# Ordering or clustering? The fourth-moment argument for Ni–V and Pd–V

**Conventions.** An alloy of A and B atoms fills a lattice of $M$ equivalent sites, periodic at its boundaries, with $z$ nearest neighbours per site. The Hamiltonian for one orbital per site and one spin is $H=D+T$. Here $D$ is diagonal with site levels $\varepsilon_i=\varepsilon_A+\delta\,p_i$, where $p_i=1$ on B and $p_i=0$ on A. The matrix $T$ has the element $t$ between nearest neighbours and zero elsewhere, whatever the species: this is diagonal disorder. The d band is modelled as five uncoupled copies of this orbital, each with two equivalent spins, so it holds 10 electrons per atom. The temperature is zero, and the energy is the band energy.

The moments of the density of states $n(E)$ per site are $\mu_p=\int E^p n(E)\,dE=\mathrm{Tr}\,H^p/M$. The symbol $\Delta$ means "clustered minus ordered" at equal composition, where the clustered configuration has more B–B neighbour pairs per site, $n_{BB}$.

## Problem 1: Which moment first sees the arrangement?

Find the lowest moment that differs between two configurations of equal composition but different $n_{BB}$.

**Solution.** Expand the traces. Terms with a single $T$ vanish, because $T$ has no diagonal elements:

$$\mathrm{Tr}H^2=\mathrm{Tr}D^2+\mathrm{Tr}T^2,\qquad \mathrm{Tr}H^3=\mathrm{Tr}D^3+3\,\mathrm{Tr}DT^2+\mathrm{Tr}T^3,$$

$$\mathrm{Tr}H^4=\mathrm{Tr}D^4+4\,\mathrm{Tr}D^2T^2+2\,\mathrm{Tr}DTDT+4\,\mathrm{Tr}DT^3+\mathrm{Tr}T^4 .$$

The diagonal elements of $T^2$ and $T^3$ are the same on every site. All terms except $\mathrm{Tr}DTDT$ therefore depend on composition alone. The exception is

$$2\,\mathrm{Tr}DTDT=4t^2\sum_{\text{pairs}}\varepsilon_i\varepsilon_j .$$

In $\varepsilon_i\varepsilon_j=\varepsilon_A^2+\varepsilon_A\delta(p_i+p_j)+\delta^2p_ip_j$, the first two terms sum to values fixed by composition, since each B atom belongs to $z$ pairs. The last term counts B–B pairs. Hence

$$\Delta\mu_0=\Delta\mu_1=\Delta\mu_2=\Delta\mu_3=0,\qquad \Delta\mu_4=4t^2\delta^2\,\Delta n_{BB}>0 .$$

As an example, put two B atoms on the six corners of an octahedron, first on opposite corners and then on adjacent ones. The second arrangement has one more B–B pair, and its $\mathrm{Tr}H^4$ is larger by $4t^2\delta^2$.

## Problem 2: Why must the preference change sign twice?

Let $\Omega(\mu)=\int_{-\infty}^{\mu}(E-\mu)\,n(E)\,dE$ be the grand potential per site and spin orbital at Fermi level $\mu$. Show that $\Delta\Omega(\mu)$ changes sign at least twice inside the band, and find the sign pattern when it changes sign exactly twice.

**Solution.** Differentiating twice gives $\Delta\Omega''=-\Delta n$. Below both spectra $\Delta\Omega=0$. Above them $\Delta\Omega=\Delta\mu_1-\mu\,\Delta\mu_0=0$. Two integrations by parts then leave no boundary terms:

$$\int\mu^k\,\Delta\Omega\,d\mu=-\frac{\Delta\mu_{k+2}}{(k+1)(k+2)} .$$

For $k=0$ and $k=1$ the right side is zero. For $k=2$ it is $-\Delta\mu_4/12$, so $\Delta\Omega$ is not identically zero.

- With no sign change, the integral for $k=0$ could not vanish.
- With one sign change, at $a$, the product $(\mu-a)\Delta\Omega$ would keep one sign, and its integral could not vanish.

So there are at least two sign changes. If there are exactly two, at $a<b$, then

$$\int(\mu-a)(\mu-b)\,\Delta\Omega\,d\mu=-\frac{\Delta\mu_4}{12}<0 ,$$

and the integrand keeps one sign. Therefore $\Delta\Omega\le0$ outside $(a,b)$ and $\Delta\Omega\ge0$ inside. Clustering is favoured towards the empty and the full band, and ordering between the two zeros.

## Problem 3: What is the nearest-neighbour interaction?

Write the configuration energy to second order in $\delta$ as $V_1$ times the number of B–B neighbour pairs, plus terms from more distant pairs and terms fixed by composition. Find $V_1$ and show that it obeys the same theorem.

**Solution.** Measure energies from the mean site level, so that $D_{ii}=\delta(p_i-c)$ with $c$ the fraction of B, and $\mathrm{Tr}D=0$. Let $G=(E+i0-T)^{-1}$. The number of states below $E$ changes by

$$-\frac1\pi\,\mathrm{Im}\ln\det(1-GD)=\frac1\pi\,\mathrm{Im}\left[\mathrm{Tr}\,GD+\tfrac12\mathrm{Tr}\,GDGD+\dots\right].$$

The linear term vanishes because $G_{ii}$ is the same on all sites. The grand potential is minus the energy integral of the number of states. Each pair occurs twice in the quadratic term, and there are 10 spin orbitals per atom, so

$$V_1(\mu)=-\frac{10\,\delta^2}{\pi}\,\mathrm{Im}\int_{-\infty}^{\mu}G_{01}(E)^2\,dE ,$$

where 0 and 1 are neighbouring sites. A positive $V_1$ penalises like pairs and means ordering; a negative one means clustering.

An alloy has a fixed number of electrons rather than a fixed $\mu$. At fixed electron number, $\Omega+\mu N$ is stationary in $\mu$, because $d\Omega/d\mu=-N$. The Fermi level shifts at order $\delta^2$, so the energy correction is of order $\delta^4$. To order $\delta^2$, $V_1$ can be taken at the Fermi level of the unperturbed band with the same filling $N_d$.

At large $|E|$, $G_{01}=t/E^2+\dots$ and $G_{01}^2=t^2/E^4+\dots$. The coefficient of $E^{-m-1}$ in $G_{01}^2$ is the $m$-th moment of $-\mathrm{Im}\,G_{01}^2/\pi$. These moments vanish for $m=0,1,2$ and equal $t^2$ for $m=3$. One integration by parts gives

$$\int V_1\,d\mu=\int\mu V_1\,d\mu=0,\qquad \int\mu^2V_1\,d\mu=-\frac{10}{3}\,t^2\delta^2 .$$

The argument of Problem 2 now applies to $V_1$ itself: it has at least two zeros inside the band.

## Problem 4: Where are the zeros in a model band?

Take a lattice without closed loops, and keep the leading order in $1/z$ at fixed $s^2=zt^2$. Find $V_1$ and the fillings at its zeros.

**Solution.** In this limit the site element $g=G_{00}$ obeys $g=1/(E-s^2g)$, and $G_{01}=t\,g^2$. With $E=2s\cos\theta$, the retarded solution is $g=e^{-i\theta}/s$. The band runs from $-2s$ to $2s$, so its half-width is $W=2s$. Then

$$\mathrm{Im}\int_{-2s}^{\mu}g^4\,dE=\frac{1}{s^3}\left[\frac{\sin3\theta}{3}-\frac{\sin5\theta}{5}\right]=\frac{8}{15\,s^3}\sin^3\theta\,(6\cos^2\theta-1),$$

with $\theta$ taken at the Fermi level. Setting $x=\mu/W=\cos\theta$ gives

$$V_1=\frac{16\,\delta^2}{3\pi z s}\,(1-x^2)^{3/2}\,(1-6x^2).$$

Inside the band there are exactly two zeros, at $x=\pm1/\sqrt6$. The interaction is positive between them and negative outside. The density of states $-\mathrm{Im}\,g/\pi$ gives the filling

$$N_d=10\left[\frac12+\frac{x\sqrt{1-x^2}+\arcsin x}{\pi}\right].$$

The zeros lie at $N_d=$ 2.48 and $N_d=$ 7.52 electrons per atom. Neither $\delta$, $z$ nor $W$ enters these two fillings.

## Problem 5: Do Ni–V and Pd–V order at intermediate filling?

Apply the model to metal films of Ni–V and Pd–V with a vanadium fraction of 0.5. Use these assumed parameters:

- 4 d electrons per V atom, and 9 per Ni or Pd atom;
- $z=$ 12 neighbours;
- level separation $\delta=$ 0.5 eV;
- half-width $W=$ 2.5 eV for Ni–V and 3 eV for Pd–V.

**Solution.** *Filling.* The average is $N_d=$ 6.50 electrons per atom in both alloys. It lies between the two zeros, so $V_1>0$ and both model alloys favour ordering.

*Strength.* Solving the filling formula gives $x=$ 0.238. The interaction follows from Problem 4 with $s=W/2$:

| Model alloy | $V_1$ (meV) |
|---|---|
| Ni–V | 17.1 |
| Pd–V | 14.3 |

The two values differ through $W$ alone, since $V_1\propto1/W$ at equal $\delta$, $z$ and filling.

The interaction $V_1$ is plotted against the filling $N_d$ for both model alloys, with $\delta=$ 0.5 eV, $z=$ 12, and $W=$ 2.5 eV for Ni–V and 3 eV for Pd–V. Both curves cross zero at the same two fillings, 2.48 and 7.52 electrons per atom; they are positive between them, where ordering is favoured, and negative outside, where clustering is favoured. The filling of the films, 6.50 electrons per atom, lies in the ordering range.

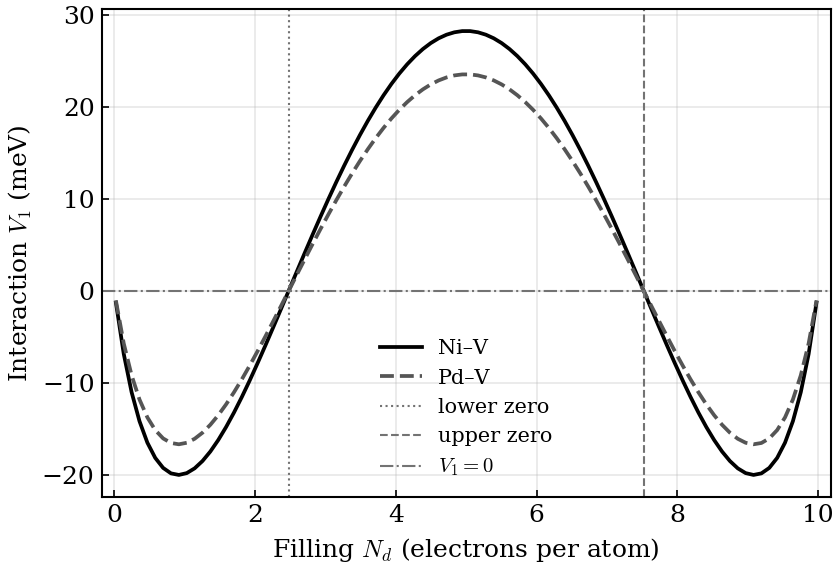

*Energy gain.* Compare an ordered arrangement, in which each atom has 4 like and 8 unlike neighbours, with a clustered one, in which each has 8 like and 4 unlike. At equal numbers of both species, $n_{BB}$ is one quarter of the number of like neighbours, so it is 1 and 2. The nearest-neighbour energy of the ordered arrangement is therefore lower by $V_1$ per atom.

*Composition limit.* Adding vanadium lowers $N_d$. The upper zero is reached at a vanadium fraction of 0.295. Below that fraction the model has $V_1<0$ and favours clustering. Above it the model favours ordering, because even the filling of pure vanadium stays above the lower zero.

Within this model, the sign of the interaction is set by band filling, so Ni–V and Pd–V, with equal assumed d counts, behave alike: ordering at intermediate filling, and clustering when the band is nearly full.